Dear Clara,

The image of a clear mask wedge has one point whose intensity can be found without evaluating a diffraction integral: the tip. If the wedge angle is $2\pi/m$ and the pupil is unchanged by a rotation through $2\pi/m$, the tip has $1/m^2$ of the open-field intensity, at every focus setting. A straight edge is the case $m=2$ and gives $1/4$. A clear right-angle corner is the case $m=4$ and gives $1/16$. Below I derive this, then find the intensity slope at the tip, which does depend on focus.

\paragraph{Premises.} The mask is thin and has a scalar transmission $t(\mathbf r)$, equal to 1 where it is clear and 0 where it is opaque. It is lit by one monochromatic plane wave along the axis, so its undiffracted light passes through the pupil centre. Mask positions are scaled to the image side, with any image inversion removed. The imaging is linear and shift-invariant over the region considered, so I may put the origin at the wedge tip. The image amplitude is
\begin{equation}
U(\mathbf r)=\int h(\mathbf r-\mathbf r')\,t(\mathbf r')\,d^2r',
\qquad
h(\mathbf r)=\int P(\mathbf f)\,e^{2\pi i\,\mathbf f\cdot\mathbf r}\,d^2f ,
\end{equation}
and the intensity is $I=|U|^2$. The spatial frequency $\mathbf f$ has polar coordinates $(\rho,\vartheta)$. The pupil function $P$ is bounded and vanishes for $\rho>a$, where $a=\mathrm{NA}/\lambda$, with NA the image-side numerical aperture and $\lambda$ the vacuum wavelength.

Let $Q$ be the rotation through $2\pi/m$, with $m\ge 2$ an integer. The symmetry premise is
\begin{equation}
P(Q\mathbf f)=P(\mathbf f).
\end{equation}
I also take $P$ to be continuous at the pupil centre with $P(0)\neq0$, and its azimuthal mean
\begin{equation}
\bar P(\rho)=\frac1{2\pi}\int_0^{2\pi}P(\rho,\vartheta)\,d\vartheta
\end{equation}
to be continuously differentiable on $0\le\rho\le a$. Continuity at the centre gives $\bar P(0)=P(0)$.

An infinite wedge needs a definition, because $h$ need not be absolutely integrable over the plane. I cut the wedge off at a radius $L$, which leaves a sector of a disc, and let $L$ grow at the end. The open field is the limit of the full disc in the same way.

\paragraph{The point image inherits the symmetry.} In the integral for $h(Q\mathbf r)$ substitute $\mathbf f=Q\mathbf g$. A rotation preserves areas and scalar products, so
\begin{equation}
h(Q\mathbf r)=\int P(Q\mathbf g)\,e^{2\pi i\,(Q\mathbf g)\cdot(Q\mathbf r)}\,d^2g
=\int P(\mathbf g)\,e^{2\pi i\,\mathbf g\cdot\mathbf r}\,d^2g=h(\mathbf r).
\end{equation}

\paragraph{Equal sectors contribute equal amplitudes.} Let $W_0$ be the clear sector of radius $L$ and angle $2\pi/m$, at any orientation. Its rotated copies $W_j=Q^jW_0$, with $j=0,\dots,m-1$, cover the disc $D_L$ and overlap at most on lines, which have no area. Opening the copy $W_j$ alone gives at the origin
\begin{equation}
U_j=\int_{W_j}h(-\mathbf r')\,d^2r'
=\int_{W_0}h(-Q^j\mathbf s)\,d^2s
=\int_{W_0}h(-\mathbf s)\,d^2s=U_0 .
\end{equation}
The second form uses $\mathbf r'=Q^j\mathbf s$, and the third uses the symmetry of $h$ repeatedly. Imaging is linear in amplitude, so the $m$ contributions add up to the amplitude $U_D(L)$ of the full disc at its centre:
\begin{equation}
m\,U_0(L)=U_D(L).
\end{equation}
This holds at every finite $L$. The tip of a sector therefore has $1/m^2$ of the intensity that the complete disc produces at the same point.

\paragraph{The disc becomes the open field.} It remains to find the limit of $U_D(L)$. The integrand is bounded and both integration regions are finite, so the integrals over mask and pupil may be exchanged. The mask integral is
\begin{equation}
\int_{D_L}e^{-2\pi i\,\mathbf f\cdot\mathbf r'}d^2r'
=2\pi\int_0^L J_0(2\pi\rho r)\,r\,dr
=\frac{L}{\rho}\,J_1(2\pi\rho L),
\end{equation}
where $J_0$ and $J_1$ are Bessel functions. It does not depend on $\vartheta$, so the azimuthal integration replaces $P$ by its mean:
\begin{equation}
U_D(L)=\int_0^a\bar P(\rho)\,2\pi L\,J_1(2\pi L\rho)\,d\rho .
\end{equation}
Since $J_0'=-J_1$, integration by parts gives
\begin{equation}
U_D(L)=P(0)-\bar P(a)\,J_0(2\pi La)+\int_0^a\bar P'(\rho)\,J_0(2\pi L\rho)\,d\rho .
\end{equation}
As $L\to\infty$, the second term vanishes because $J_0(x)\to0$ for large $x$. In the last integral the integrand tends to zero at every $\rho>0$ and is bounded by $|\bar P'|$, which is integrable. Dominated convergence makes that integral vanish too. Hence
\begin{equation}
U_{\rm open}=P(0),\qquad
U_{\rm tip}=\frac{P(0)}m,\qquad
\frac{I_{\rm tip}}{I_{\rm open}}=\frac1{m^2}.
\end{equation}
The aperture radius $a$ has dropped out, so the result does not depend on the numerical aperture.

\paragraph{Defocus.} Let the observation plane move by $z$ along the propagation direction, in a medium of refractive index $n$ with $\mathrm{NA}<n$. With the time factor $e^{-i\omega t}$, each plane wave gains the phase set by its axial wave number. After removal of the phase of the axial wave, which is common to all of them, the pupil function becomes
\begin{equation}
P_z(\mathbf f)=P_0(\mathbf f)\,e^{i\phi_z(\rho)},\qquad
\phi_z(\rho)=2\pi z\left[\sqrt{\frac{n^2}{\lambda^2}-\rho^2}-\frac n\lambda\right].
\end{equation}
The phase depends on $\rho$ alone, so $P_z$ has every rotational symmetry that $P_0$ has. It is continuously differentiable up to the pupil edge, because $a<n/\lambda$. At the centre $\phi_z(0)=0$, so the open-field amplitude stays at $P_0(0)$. Every premise survives, and both the ratio $1/m^2$ and the open-field intensity are independent of $z$.

\paragraph{Edges, corners and tone.} A pupil function that depends on $\rho$ alone satisfies the symmetry premise for all $m$ at once. Its clear edge has $1/4$ at the geometrical edge position, and its clear right-angle corner has $1/16$ at the geometrical corner. The tone of the mask matters for the corner. An opaque wedge in a clear field is the open field minus the clear wedge, so
\begin{equation}
\frac{I_{\rm tip}^{\rm opaque}}{I_{\rm open}}=\left(1-\frac1m\right)^2 .
\end{equation}
For $m=2$ this is again $1/4$, but an opaque right-angle corner has $9/16$.

\paragraph{Aberrations that are allowed.} Suppose the pupil phase contains a nonzero term $g(\rho)\cos k(\vartheta-\vartheta_0)$ with integer $k\ge1$. Rotation through $2\pi/m$ shifts the argument of the cosine by $2\pi k/m$, and the term is unchanged if and only if $k$ is a multiple of $m$. Astigmatism, with $k=2$, is therefore compatible with the premise for an edge but not for a right-angle corner. Trefoil, with $k=3$, is compatible with it for a wedge of angle $2\pi/3$. Coma, with $k=1$, is incompatible with it for every $m\ge2$. Spherical aberration depends on $\rho$ alone and is compatible with it for every $m$.

\paragraph{The slope at the tip.} A fixed intensity at one point does not mean a fixed image around it. To show this, let $P$ depend on $\rho$ alone, with $P(0)=1$, so that intensities are in units of the open field. Let $\mathbf e$ be the unit vector along the bisector of the wedge, pointing into the clear area, and let $s$ be the distance from the tip along $\mathbf e$. For the sector of radius $L$, differentiation under the integral and the divergence theorem give
\begin{equation}
\frac{dU_L}{ds}\bigg|_{0}
=-\int_{W_0}\mathbf e\cdot\nabla' h(-\mathbf r')\,d^2r'
=-\oint_{\partial W_0}(\mathbf e\cdot\mathbf n)\,h\,d\ell ,
\end{equation}
where $\mathbf n$ is the outward normal. The first minus sign arises because $h$ depends on $\mathbf r-\mathbf r'$. On each straight side $\mathbf e\cdot\mathbf n=-\sin(\pi/m)$. On the arc $\mathbf e\cdot\mathbf n=\cos\theta$, with $\theta$ measured from the bisector and running from $-\pi/m$ to $\pi/m$. Since $h$ depends on the distance $r$ alone,
\begin{equation}
\frac{dU_L}{ds}\bigg|_{0}
=2\sin\frac\pi m\left[\int_0^L h(r)\,dr-L\,h(L)\right].
\end{equation}

For the first term in the bracket use $h(r)=2\pi\int_0^aP(\rho)\,\rho\,J_0(2\pi\rho r)\,d\rho$ and exchange the integrals:
\begin{equation}
\int_0^L h(r)\,dr=\int_0^aP(\rho)\,G(2\pi\rho L)\,d\rho,
\qquad G(x)=\int_0^xJ_0(v)\,dv .
\end{equation}
The function $G$ is bounded and tends to 1, so by dominated convergence this term tends to $\int_0^aP\,d\rho$. For the second term, the identity $\frac{d}{dx}[xJ_1(x)]=xJ_0(x)$ and integration by parts give
\begin{equation}
L\,h(L)=a\,P(a)\,J_1(2\pi La)-\int_0^aP'(\rho)\,\rho\,J_1(2\pi L\rho)\,d\rho ,
\end{equation}
which tends to zero for the same reasons as before, since $J_1$ is bounded and vanishes at large argument.

The intensity slope of the sector is $2\,\mathrm{Re}(U_L^*\,dU_L/ds)$, and $U_L$ at the tip tends to $1/m$. For a pupil whose sole phase is defocus and whose modulus is 1, the slope therefore tends to
\begin{equation}
S_m(z)=\lim_{L\to\infty}\frac{dI_L}{ds}\bigg|_0
=\frac4m\,\sin\frac\pi m\int_0^a\cos\phi_z(\rho)\,d\rho .
\end{equation}
In focus the integral equals $a$. Out of focus $\phi_z$ varies strictly monotonically with $\rho$, so the cosine can reach 1 at no more than a finite number of radii. The integral is then smaller than $a$. Defocus thus lowers the slope at the tip below its in-focus value while the intensity at the tip stays where it was.

The slope also shows why the symmetry premise is needed. A pupil tilt $e^{-2\pi i\,\mathbf f\cdot\mathbf d}$ is a phase term with $k=1$, and it moves the whole image by $\mathbf d$. For a small displacement $d$ along $\mathbf e$, the intensity at the original tip position changes by $-d$ times the slope, to first order in $d$. With a nonzero slope, the tip no longer has its symmetric value.

\paragraph{Your EUV case.} Take a clear wedge of 120 degrees, so $m=3$, at a wavelength of 13.5 nm, a numerical aperture of 0.33 and a defocus of 40 nm. The premises are those above, with $n=1$ and a circular pupil of unit modulus whose sole phase is defocus. This is a thin-mask model with axial illumination.

The defocus phase at the pupil edge, relative to the centre, is −1.04 rad. The tip intensity is nevertheless
\begin{equation}
\frac{I_{\rm tip}}{I_{\rm open}}=\frac19 ,
\end{equation}
or 11.1 percent of the open field, the same as in focus. The slope along the bisector is
\begin{equation}
S_3(z)=\frac{2}{\sqrt3}\,\frac{\mathrm{NA}}{\lambda}\int_0^1\cos\phi_z(au)\,du ,
\end{equation}
where $u=\rho/a$. In focus it is 2.82 percent of the open-field intensity per nm. At the stated defocus it is 2.54 percent per nm, a reduction by 10.2 percent. In this model the contour drawn at one ninth of the open-field intensity passes through the geometrical tip at both focus settings, while the intensity rises less steeply from it out of focus.

In focus and at defocus settings of 40 and 80 nm, the intensity along the bisector has the same value at the tip but a different slope there. The plot shows this for your wedge with $m=3$, at a fixed wavelength of 13.5 nm and numerical aperture of 0.33, with $s>0$ in the clear area. The three curves meet at $s=0$ at one ninth of the open-field intensity, and the larger the defocus, the less steeply they pass through that point.

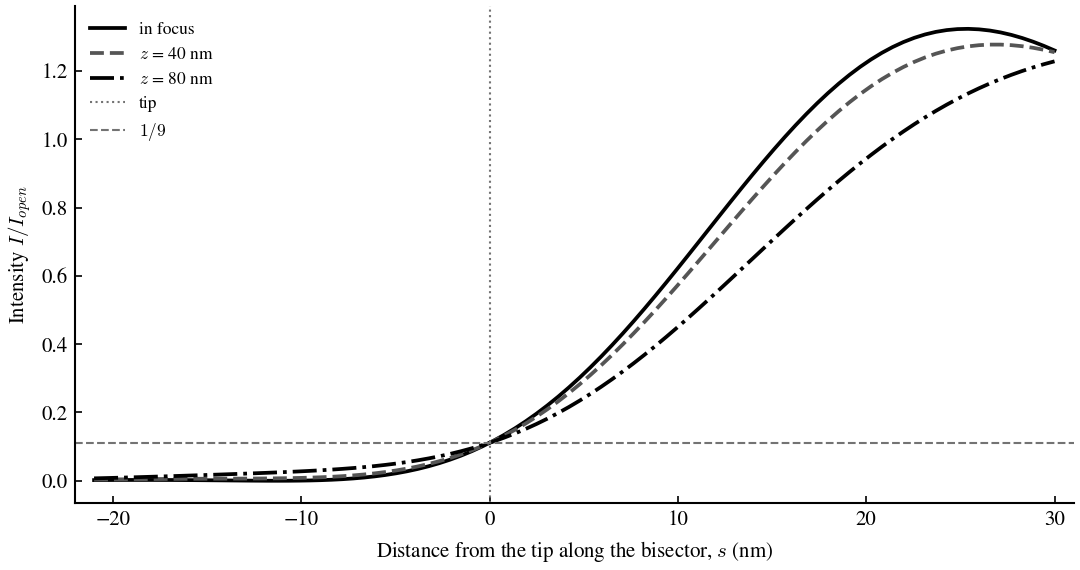

Yours,

Martin